## Energy relaxation and momentum relaxation by phonons

### Premises and conventions

Electrons occupy one isotropic parabolic band, $E=\hbar^2k^2/2m$, in a crystal of volume $V$ and mass density $\rho$. They are non-degenerate, so every final state counts as empty. The phonons are in equilibrium at the lattice temperature $T$, with occupation $N=1/(e^{\hbar\omega/k_BT}-1)$. Scattering follows Fermi's golden rule and conserves spin. The symbol $dE/dt$ denotes the mean rate at which phonons change the energy of an electron that now has energy $E$. It is negative when the electron loses energy.

Acoustic phonons are longitudinal, with $\omega=sq$ and a scalar deformation potential $\Xi$. Their squared matrix element is

$$|M|^2=\frac{\Xi^2\hbar q}{2\rho Vs}\times\begin{cases}N & \text{absorption}\\ N+1 & \text{emission.}\end{cases}$$

Two dimensionless variables are used:

$$w=\frac{ms^2}{k_BT},\qquad x=\frac{E}{k_BT}.$$

The acoustic results below are expansions for small $w$ at fixed $x$.

### Allowed phonons

Let $\theta$ be the angle between $\mathbf k$ and $\mathbf q$. Absorption leads to $\mathbf k+\mathbf q$ and raises the energy by $\hbar sq$. Emission leads to $\mathbf k-\mathbf q$ and lowers it by $\hbar sq$. Energy conservation then requires

$$\cos\theta=\mp\frac{q}{2k}+\frac{ms}{\hbar k},$$

with the upper sign for absorption. For $k>ms/\hbar$, that is $E>ms^2/2$, the condition $|\cos\theta|\le1$ gives

$$0<q<2\left(k\pm\frac{ms}{\hbar}\right).$$

The argument of the energy delta function has slope $\hbar^2kq/m$ in $\cos\theta$, so the sum over phonons becomes

$$\sum_{\mathbf q}\delta(\ldots)\;\to\;\frac{V}{4\pi^2}\int q^2\,dq\,\frac{m}{\hbar^2kq}.$$

Multiplied by $2\pi|M|^2/\hbar$, this gives the scattering rate per interval of $q$:

$$\frac{\Xi^2m}{4\pi\rho s\hbar^2k}\,q^2\,dq\times\{N\ \text{or}\ N+1\}.$$

### Momentum relaxation rate

The momentum rate is taken to leading order in $w$. The term $ms/\hbar k=\sqrt{w/2x}$ then drops out of $\cos\theta$ and out of the limits. Absorption and emission both reduce the component of the wavevector along $\mathbf k$ by the fraction $q^2/2k^2$. The largest value of $\hbar sq/k_BT$ is $2\sqrt{2wx}$ in this limit and tends to zero with $w$. Hence $N+(N+1)\to2k_BT/\hbar sq$, which is equipartition. The rate is

$$\frac1{\tau_m}=\frac{\Xi^2m}{4\pi\rho s\hbar^2k}\int_0^{2k}q^2\,\frac{2k_BT}{\hbar sq}\,\frac{q^2}{2k^2}\,dq=\frac{\Xi^2mk_BT\,k}{\pi\rho s^2\hbar^3}.$$

Since $k\propto\sqrt E$, this can be written as

$$\tau_m(E)=\tau_0\,x^{-1/2},$$

where $\tau_0$ is the momentum relaxation time at $E=k_BT$.

### Energy relaxation rate

Each absorption adds $\hbar sq$ and each emission removes it. Therefore

$$\frac{dE}{dt}=\frac{\Xi^2m}{4\pi\rho\hbar k}\left[\int_0^{2(k+ms/\hbar)}q^3N\,dq-\int_0^{2(k-ms/\hbar)}q^3(N+1)\,dq\right].$$

The leading parts of the two integrals are equal and cancel. The energy rate thus needs the difference of the limits and the next term of $N$, neither of which entered $\tau_m$.

Substitute $u=\hbar sq/k_BT$ and $n(u)=1/(e^u-1)$. The limits become $u_\pm=2(\sqrt{2wx}\pm w)$. Expressing the prefactor through $\tau_m$ gives

$$\frac{dE}{dt}=\frac{2ms^2}{\tau_m}\,\frac{J}{16w^2x},\qquad J=\int_0^{u_+}u^3n\,du-\int_0^{u_-}u^3(n+1)\,du.$$

With $n=1/u-1/2+u/12-\ldots$, integration term by term yields

$$J=\frac{u_+^3-u_-^3}{3}-\frac{u_+^4+u_-^4}{8}+\frac{u_+^5-u_-^5}{60}-\ldots$$

The binomial theorem supplies the three combinations:

- $u_+^3-u_-^3=96w^2x+16w^3$
- $u_+^4+u_-^4=128w^2x^2+384w^3x+32w^4$
- $u_+^5-u_-^5=64w^3(20x^2+20wx+w^2)$

The next term of $n$ contributes to $J$ at order $w^4$. Division by $16w^2x$ gives

$$\frac{J}{16w^2x}=2-x+w\left(\frac{4x}{3}-3+\frac1{3x}\right)+O(w^2).$$

To leading order the result is

$$\boxed{\frac{dE}{dt}=-\frac{2ms^2}{\tau_m(E)}\left(\frac{E}{k_BT}-2\right)}$$

Written as $dE/dt=-(E-2k_BT)/\tau_\varepsilon(E)$, it defines an energy relaxation time at fixed energy, with

$$\frac{\tau_\varepsilon}{\tau_m}=\frac{k_BT}{2ms^2}.$$

### Average over a heated distribution

Let the isotropic part of the distribution be Maxwellian at an electron temperature $T_e$, and let $t=T_e/T$. The normalised weight in $x$ is $(2/\sqrt\pi)\,t^{-3/2}\sqrt x\,e^{-x/t}$. The factor $1/\tau_m$ contributes another $\sqrt x$, so the average requires

$$\int_0^\infty x(2-x)e^{-x/t}dx=2t^2-2t^3=-2t^2(t-1).$$

The mean energy loss is therefore

$$-\left\langle\frac{dE}{dt}\right\rangle=\frac{8}{\sqrt\pi}\,\frac{ms^2}{\tau_0}\,\sqrt t\,(t-1).$$

It vanishes at $T_e=T$, as equilibrium demands. The mean energy there is $3k_BT/2$, whereas $dE/dt$ changes sign at $2k_BT$. The two agree because faster electrons scatter more often and carry more weight in the average.

The first-order term in $w$ is averaged in the same way:

$$\int_0^\infty x\left(\frac{4x}{3}-3+\frac1{3x}\right)e^{-x/t}dx=\frac t3(8t-1)(t-1).$$

Electrons with $E<ms^2/2$ obey other limits of integration, since they cannot emit. Because $u^3n\le u^2$ and $u\le4w$ there, their contribution to the integral is at most $2w^2/3$, which is of second order. At fixed $t>1$ the mean loss is thus multiplied by

$$1-w\,\frac{8t-1}{6t}+O(w^2).$$

An energy relaxation time for the whole distribution is defined by

$$-\left\langle\frac{dE}{dt}\right\rangle=\frac{3k_B(T_e-T)}{2\tau_E}.$$

To leading order in $w$ this gives

$$\tau_E=\frac{3\sqrt\pi}{16}\,\frac{k_BT}{ms^2}\,\frac{\tau_0}{\sqrt t}.$$

The momentum relaxation time that enters the mobility follows from the Boltzmann equation. For a field $F$ along $z$ and electron charge $-e$, the part of the distribution linear in the field is $f_1=eF\tau_mv_z\,\partial f_0/\partial E$. Higher angular components are left out. With $\partial f_0/\partial E=-f_0/k_BT_e$ and the angular average $v_z^2\to2E/3m$, the drift speed is $\mu F$, where

$$\mu=\frac em\langle\tau_m\rangle,\qquad\langle\tau_m\rangle=\frac{\int_0^\infty x^{3/2}\tau_me^{-x/t}dx}{\int_0^\infty x^{3/2}e^{-x/t}dx}=\frac{4}{3\sqrt\pi}\,\frac{\tau_0}{\sqrt t}.$$

Dividing the two times removes both $\tau_0$ and $T_e$:

$$\boxed{\frac{\tau_E}{\langle\tau_m\rangle}=\frac{9\pi}{64}\,\frac{k_BT}{ms^2}=\frac{9\pi}{32}\,\frac{k_BT}{2ms^2}}$$

The averaged ratio is the fixed-energy ratio multiplied by $9\pi/32=$ 0.884.

### Non-polar optical phonons

Let the optical phonons have one energy $\hbar\omega_0$ and a constant coupling $D$, an energy per length. The squared matrix element is $D^2\hbar/(2\rho V\omega_0)$ times $N$ or $N+1$, where $N$ is now taken at $\omega_0$. It does not depend on $\mathbf q$, so the sum over final states gives $V$ times the density of states per spin, $m^{3/2}\sqrt{E'}/(\sqrt2\,\pi^2\hbar^3)$, at the final energy $E'$. The absorption and emission rates are

$$R_a=CN\sqrt{E+\hbar\omega_0},\qquad R_e=C(N+1)\sqrt{E-\hbar\omega_0},\qquad C=\frac{D^2m^{3/2}}{\sqrt2\,\pi\rho\omega_0\hbar^3},$$

with $R_e=0$ for $E<\hbar\omega_0$. Final directions are isotropic, so the mean final momentum is zero and each collision relaxes the momentum fully on average. Hence

$$\frac1{\tau_m}=R_a+R_e,\qquad\frac{dE}{dt}=\hbar\omega_0(R_a-R_e).$$

The second equation is, explicitly,

$$\frac{dE}{dt}=C\hbar\omega_0\left[N\sqrt{E+\hbar\omega_0}-(N+1)\sqrt{E-\hbar\omega_0}\right],$$

where the second root is absent below $\hbar\omega_0$. An electron below this threshold gains $\hbar\omega_0$ per momentum relaxation time. Above it, in the limit $N\to0$, it loses $\hbar\omega_0$ in that time. The time $E/(-dE/dt)$ is then $(E/\hbar\omega_0)\,\tau_m$.

For the Maxwellian at $T_e$, let $a=\hbar\omega_0/k_BT_e$. Shifting the energy variable in the emission term by $\hbar\omega_0$ turns its integral into $e^{-a}$ times the absorption integral, which is

$$I(a)=\int_0^\infty\sqrt{y(y+a)}\,e^{-y}dy=\frac a2\,e^{a/2}K_1\!\left(\frac a2\right),$$

with $K_1$ the modified Bessel function. With $\Gamma_0=C\sqrt{\hbar\omega_0}$, the mean optical loss is

$$P_{op}=\Gamma_0\,\hbar\omega_0\,\frac{2I(a)}{\sqrt{\pi a}}\left[(N+1)e^{-a}-N\right].$$

It vanishes at $T_e=T$, because $(N+1)e^{-\hbar\omega_0/k_BT}=N$.

### Illustration: warm electrons in a model of n-type germanium

The lattice is at 20 K and the field is 2 V/cm. The isotropic model band has an assumed mass of 0.2 $m_e$, and the assumed sound speed is 5000 m/s. Acoustic phonons alone are taken to set the mobility, whose value $\mu_0$ at $T_e=T$ is assumed to be 2 × 10⁵ cm²/(V s).

These inputs give $ms^2=$ 0.0284 meV and $k_BT=$ 1.72 meV, so $w=$ 0.0165. The fixed-energy ratio $\tau_\varepsilon/\tau_m$ is 30.3, and the averaged ratio $\tau_E/\langle\tau_m\rangle$ is 26.8.

In the steady state the field power $e\mu F^2$ equals the mean acoustic loss. Inserting $\mu=\mu_0/\sqrt t$ and $\tau_0=3\sqrt\pi\,m\mu_0/4e$ gives

$$t(t-1)=\frac{3\pi}{32}\left(\frac{\mu_0F}{s}\right)^2,\qquad t=\frac12\left[1+\sqrt{1+\frac{3\pi}{8}\left(\frac{\mu_0F}{s}\right)^2}\right].$$

Here $\mu_0F/s=$ 0.800, which leads to the following values for the model.

| Quantity | Value |
|---|---|
| Electron temperature $T_e$ | 23.2 K |
| Momentum relaxation time $\langle\tau_m\rangle$ | 21.1 ps |
| Energy relaxation time $\tau_E$ | 565 ps |
| Acoustic loss per electron | 7.42 × 10⁵ eV/s |

The first-order correction in $w$ lowers the mean acoustic loss at this $T_e$ by the fraction 0.0196.

For the optical loss, the model takes $\hbar\omega_0$ from the compiled transverse optical frequency of germanium, 300.9 cm⁻¹ (Ioffe Institute, 300 K). This gives $\hbar\omega_0=$ 37.3 meV. With an assumed $\Gamma_0$ of 10¹² s⁻¹, the optical loss is 300 eV/s per electron, less than a thousandth of the acoustic loss. In this model the energy balance of the warm electrons is therefore set by acoustic phonons, and their energy relaxes more slowly than their momentum by the factor 26.8.

$T_e$ is varied in the figure, which shows the leading-order acoustic loss and the optical loss per electron, with the lattice held at 20 K, $\mu_0$ at 2 × 10⁵ cm²/(V s) and $\Gamma_0$ at 10¹² s⁻¹. The optical loss is far below the acoustic loss at the electron temperature found above, but it rises much more steeply and overtakes it near 53 K.

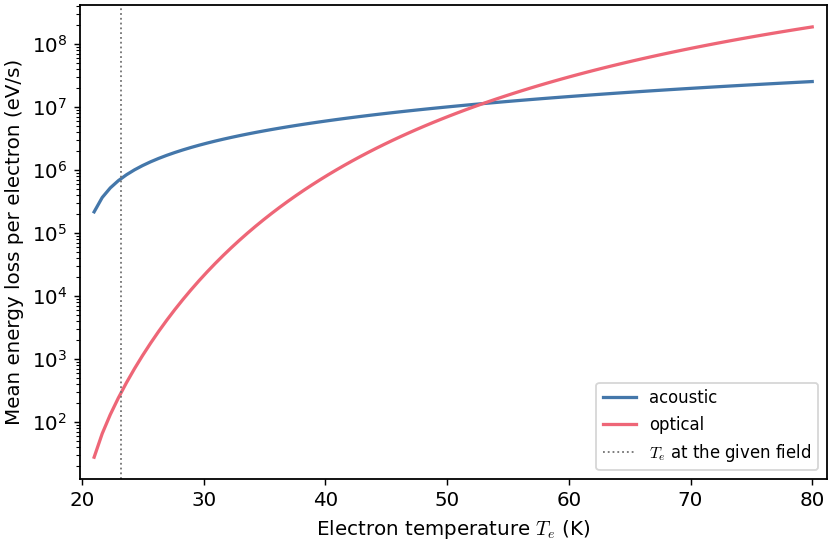

